# CEPA(0) as a stationary quadratic functional

## Conventions and result

Let $H$ be the electronic Hamiltonian at fixed nuclei, with one- and two-electron terms, in a finite basis of real orthonormal spin orbitals. The reference $\Phi_0$ is a single determinant with energy $E_0=\langle\Phi_0|H|\Phi_0\rangle$. The doubly excited determinants $\Phi_\mu$, each counted once, span the space $D$. Single excitations are left out. Define

$$b_\mu=\langle\Phi_\mu|H|\Phi_0\rangle,\qquad A_{\mu\nu}=\langle\Phi_\mu|H|\Phi_\nu\rangle-E_0\,\delta_{\mu\nu},$$

or $b=H_{D0}$ and $A=H_{DD}-E_0$. The matrix $A$ is real and symmetric. We take $b\neq0$ and, except at the pole discussed below, $A$ invertible. Correlation energies are measured from $E_0$.

The coupled electron pair approximation with zero shift, CEPA(0), has the amplitudes and correlation energy

$$c_*=-A^{-1}b,\qquad E=-b^TA^{-1}b. \tag{1}$$

They are the stationary point and the stationary value of

$$F(c)=2b^Tc+c^TAc. \tag{2}$$

## Route 1: expanding the Rayleigh quotient

Take the linear trial function $\Psi=\Phi_0+\sum_\mu c_\mu\Phi_\mu$ of configuration interaction with doubles (CID). Orthonormality gives $\langle\Psi|\Psi\rangle=1+c^Tc$. In $\langle\Psi|H-E_0|\Psi\rangle$ the reference term vanishes, the two cross terms give $2b^Tc$, and the doubles block gives $c^TAc$. The energy expectation value relative to $E_0$ is therefore

$$\varepsilon(c)=\frac{F(c)}{1+c^Tc}=F(c)-F(c)\,\frac{c^Tc}{1+c^Tc}. \tag{3}$$

Its gradient is $2(b+Ac-\varepsilon c)/(1+c^Tc)$, so the stationary points of the full quotient obey

$$b+(A-\varepsilon)c=0,\qquad \varepsilon=b^Tc. \tag{4}$$

The second equation follows from the first: multiplying by $c^T$ gives $F=b^Tc+\varepsilon\,c^Tc$, while (3) gives $F=\varepsilon+\varepsilon\,c^Tc$. These are the CID equations, in which the diagonal of $A$ is shifted by the correlation energy itself.

Now expand (3) about $c=0$. Since $F$ starts at first order in $c$, the last term of (3) starts at third order. Thus $F$ is the second-order Taylor polynomial of $\varepsilon$. We keep this polynomial and make it stationary:

$$\nabla F=2(b+Ac)=0.$$

This is the first equation of (4) with the shift set to zero, and its solution is $c_*=-A^{-1}b$. Because $c_*^TAc_*=-b^Tc_*$, the stationary value is

$$F(c_*)=b^Tc_*=-b^TA^{-1}b,$$

which proves (1). Completing the square gives

$$F(c)=E+(c-c_*)^TA\,(c-c_*). \tag{5}$$

An error in the amplitudes therefore enters $F$ at second order. The stationary point is a minimum if $A$ is positive definite and a saddle if $A$ has eigenvalues of both signs.

## Route 2: linearising the coupled-cluster equations

Let $\tau_\mu$ be the double-excitation operator with $\tau_\mu\Phi_0=\Phi_\mu$, and put $T=\sum_\mu t_\mu\tau_\mu$. Coupled cluster with doubles (CCD) inserts $e^T\Phi_0$ into the Schrödinger equation, multiplies by $e^{-T}$ and projects on the reference and the doubles:

$$E_0+E_{\rm CC}=\langle\Phi_0|e^{-T}He^T|\Phi_0\rangle,\qquad 0=\langle\Phi_\mu|e^{-T}He^T|\Phi_0\rangle.$$

Each factor $T$ raises the excitation level by two. Acting to the left it lowers the level by two, so

$$\langle\Phi_0|e^{-T}=\langle\Phi_0|,\qquad \langle\Phi_\mu|e^{-T}=\langle\Phi_\mu|-t_\mu\langle\Phi_0|.$$

A Hamiltonian with at most two-electron terms changes the level by at most two. The series for $e^T$ thus ends after $T$ in the projection on $\Phi_0$, and after $T^2/2$ in the projection on $\Phi_\mu$:

$$\langle\Phi_0|He^T|\Phi_0\rangle=E_0+b^Tt,$$

$$\langle\Phi_\mu|He^T|\Phi_0\rangle=b_\mu+(H_{DD}\,t)_\mu+Q_\mu,\qquad Q_\mu=\tfrac12\langle\Phi_\mu|HT^2|\Phi_0\rangle.$$

Here $Q_\mu$ is the coupling to the quadruple excitations. Subtracting $t_\mu$ times the first line from the second gives the CCD equations:

$$E_{\rm CC}=b^Tt,\qquad b_\mu+(At)_\mu+\left[Q_\mu-t_\mu\,b^Tt\right]=0. \tag{6}$$

The bracket is quadratic in $t$. The terms before it equal $\langle\Phi_\mu|H+[H,T]|\Phi_0\rangle$, the part of the projection up to first order in $T$. Linearised CCD keeps this part and discards the bracket, leaving $b+At=0$. Hence $t=-A^{-1}b$ and the energy is $-b^TA^{-1}b$: linearised CCD and CEPA(0) have the same amplitudes and energy.

To obtain the functional, attach the linear equations to the energy with multipliers $\lambda$:

$$L(t,\lambda)=b^Tt+\lambda^T(b+At).$$

Stationarity in $\lambda$ returns $b+At=0$, and stationarity in $t$ gives $b+A^T\lambda=0$. Since $A$ is symmetric and invertible, $\lambda=t$ at the stationary point. Restricting $L$ to $\lambda=t$ keeps that point and yields $L(t,t)=2b^Tt+t^TAt$, which is (2).

## Consequences

**Orbital invariance.** Apply one orthogonal rotation to the occupied orbitals and another to the virtual orbitals. This multiplies $\Phi_0$ by $\pm1$ and preserves the excitation level, so it maps $D$ onto itself by an orthogonal matrix $U$. Then $A\to U^TAU$ and $b\to\pm U^Tb$, which leaves $b^TA^{-1}b$ unchanged.

**Extensivity.** Let $H=H_X+H_Y$ describe two non-interacting fragments, with $\Phi_0$ the antisymmetrised product of their references and each orbital localised on one fragment. A double excitation lies on $X$, lies on $Y$, or is mixed, meaning that it changes the occupations of both.

A nonzero matrix element of $H_X+H_Y$ requires two determinants that agree on at least one fragment. Doubles from different classes fail this condition, and so does a mixed double paired with $\Phi_0$. Thus $A$ is block diagonal, $b$ vanishes in the mixed block, and

$$E=-b_X^TA_X^{-1}b_X-b_Y^TA_Y^{-1}b_Y=E_X+E_Y.$$

By induction, $N$ identical non-interacting fragments have $N$ times the correlation energy of one.

**Position relative to CID.** Let $A$ be positive definite. For small $s>0$, $\varepsilon(-sb)$ is negative, so the lowest CID root $E_{\rm CID}$ is negative. Its eigenvector contains $\Phi_0$, because every vector within $D$ has an energy above $E_0$. It can therefore be written with amplitudes $c_{\rm CI}\neq0$, and (5) and (3) give

$$E\le F(c_{\rm CI})=(1+c_{\rm CI}^Tc_{\rm CI})\,E_{\rm CID}<E_{\rm CID}.$$

The variational principle also gives $E_{\rm CID}\le\varepsilon(c_*)$. With $n=c_*^Tc_*$,

$$E<E_{\rm CID}\le\frac{E}{1+n}. \tag{7}$$

**The pole.** In terms of the eigenvalues $a_k$ and orthonormal eigenvectors $u_k$ of $A$,

$$E=-\sum_k\frac{(u_k^Tb)^2}{a_k}.$$

Suppose a nondegenerate $a_k$ crosses zero linearly along a bond coordinate, with $u_k^Tb\neq0$ at the crossing. Then $E$ has a simple pole: it tends to $-\infty$ as $a_k\to0^+$ and returns from $+\infty$ on the other side. At the crossing $u_k^T(b+Ac)=u_k^Tb\neq0$ for every $c$, so $F$ has no stationary point.

## A model for stretching F₂

We model the σ bond of F₂ by two active electrons, with the others frozen. The active orbitals are a bonding $\sigma_g$, an antibonding $\sigma_u$ and a higher, empty $\pi$ pair. The ${}^1\Sigma_g^+$ space is spanned by the reference $\sigma_g^2$ and the doubles $\sigma_u^2$ and $(\pi_x^2+\pi_y^2)/\sqrt2$. CID is therefore full configuration interaction for this symmetry. In this basis, at a bond extension $x$, we assume

$$H-E_0=\begin{pmatrix}0&K&V\\K&\Delta&V\\V&V&W\end{pmatrix},\qquad \Delta=\Delta_0\,e^{-x/\ell}.$$

The assumed parameters are $\Delta_0$ = 20 eV, $\ell$ = 0.5 Å, $K$ = 4 eV, $V$ = 3 eV and $W$ = 30 eV, all independent of $x$. The numbers below belong to this model and are not data for the molecule.

The equations $b+Ac=0$ read

$$K+\Delta c_1+Vc_2=0,\qquad V+Vc_1+Wc_2=0.$$

With $\delta=V^2/W$, they give $c_2=-V(1+c_1)/W$ and $c_1=-(K-\delta)/(\Delta-\delta)$. Then

$$E=Kc_1+Vc_2=-\delta-\frac{(K-\delta)^2}{\Delta-\delta}. \tag{8}$$

Since $W>0$ and $\det A=W(\Delta-\delta)$, the matrix $A$ is positive definite while $\Delta$ exceeds $\delta$ = 0.300 eV. The pole lies at $x_*=\ell\ln(\Delta_0/\delta)$ = 2.10 Å. Both diagonal elements of $A$ are still positive there, so the singularity at finite extension comes from the coupling between the two doubles.

The table compares (8) with the lowest eigenvalue of the model matrix.

| $x/\ell$ | $\Delta$ (eV) | $E$ (eV) | $E_{\rm CID}$ (eV) | $E/(1+n)$ (eV) | $n$ |
|---|---|---|---|---|---|
| 0 | 20 | -0.995 | -0.957 | -0.955 | 0.0419 |
| 1 | 7.36 | -2.240 | -1.834 | -1.754 | 0.277 |
| 2 | 2.71 | -5.988 | -2.885 | -1.779 | 2.37 |
| 3 | 0.996 | -20.0 | -3.535 | -0.678 | 28.5 |
| 4 | 0.366 | -206.7 | -3.821 | -0.066 | 3140 |
| 5 | 0.135 | 82.5 | -3.933 | 0.163 | 507 |

The first five rows lie before the pole and satisfy (7). In them $E$ is below the full configuration interaction result, so CEPA(0) is not a variational upper bound. The last row lies beyond the pole, where the stationary point is a saddle and $E$ is positive.

The bond extension $x$ runs in the figure from zero to just short of the pole at $x_*$ = 2.10 Å, and the magnitudes of the three energies in (7) are drawn on a logarithmic scale, with $\Delta_0$, $\ell$, $K$, $V$ and $W$ fixed at their assumed values. The curves nearly coincide at $x=0$, where $n$ is small, and the CID curve lies between the other two throughout. Towards the pole $|E|$ diverges and $|E|/(1+n)$ falls to zero, while $|E_{\rm CID}|$ levels off near 4 eV.

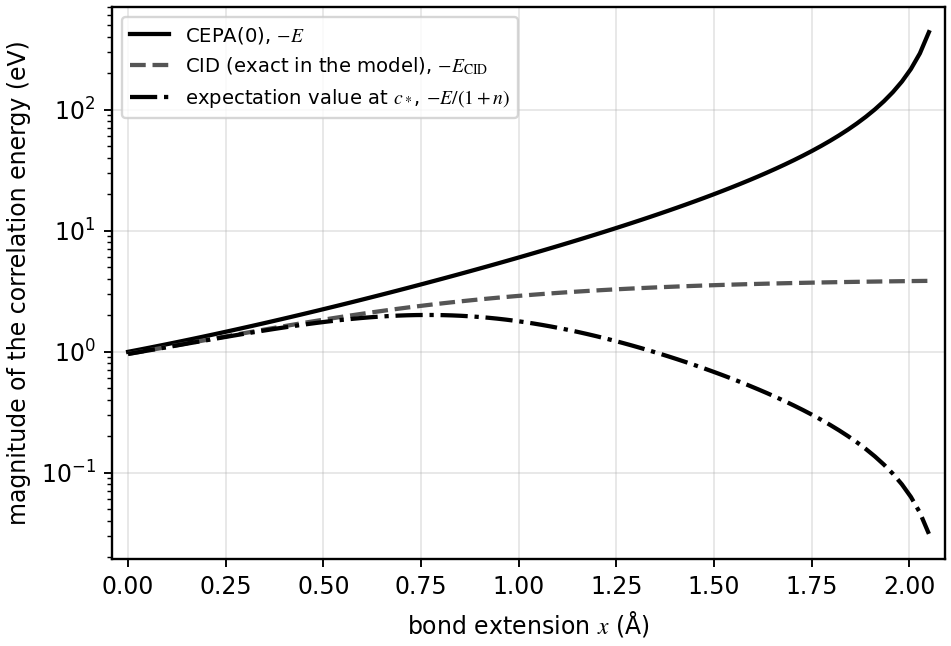

For two non-interacting copies at $x=0$, CEPA(0) gives -1.990 eV, twice the value for one. CID gives -1.847 eV, which is above twice its one-copy value, -1.913 eV.

## What each route assumes

**Both routes** assume a single reference determinant, amplitudes restricted to doubles, real orbitals and an invertible $A$. Neither needs $A$ to be positive definite to reach (1). Positivity is the additional premise for the minimum property and for (7).

**Route 1** assumes a linear trial function and a stationary energy. It uses the symmetry of $H$ from the start, but makes no use of its two-electron form. Its approximation is to drop the last term of (3), which amounts to replacing the norm $1+c^Tc$ by 1. For positive definite $A$, (7) bounds the resulting change:

$$0<\frac{E_{\rm CID}-E}{|E|}\le\frac{n}{1+n}.$$

In the model this bound is 0.040 at $x=0$ and 0.70 at $x=2\ell$, and it tends to 1 at the pole.

**Route 2** assumes an exponential wavefunction, projected equations and a Hamiltonian with at most two-electron terms. It uses the symmetry of $A$ at the last step, to identify $\lambda$ with $t$. Its approximation is $Q_\mu=t_\mu\,b^Tt$: the quadruples are taken to cancel the CID shift.

Between non-interacting fragments this cancellation holds identically. For $T=T_X+T_Y$ and $\mu$ on $X$, the product $T_XT_Y$ contributes $t_\mu\,b_Y^Tt_Y$ to $Q_\mu$, which removes the $Y$ part of $t_\mu\,b^Tt$ in (6). Within a fragment the cancellation is an assumption. A two-electron system has no quadruples, so $Q_\mu=0$ and (6) becomes (4). For the model bond, both routes therefore discard the same term, the CID shift.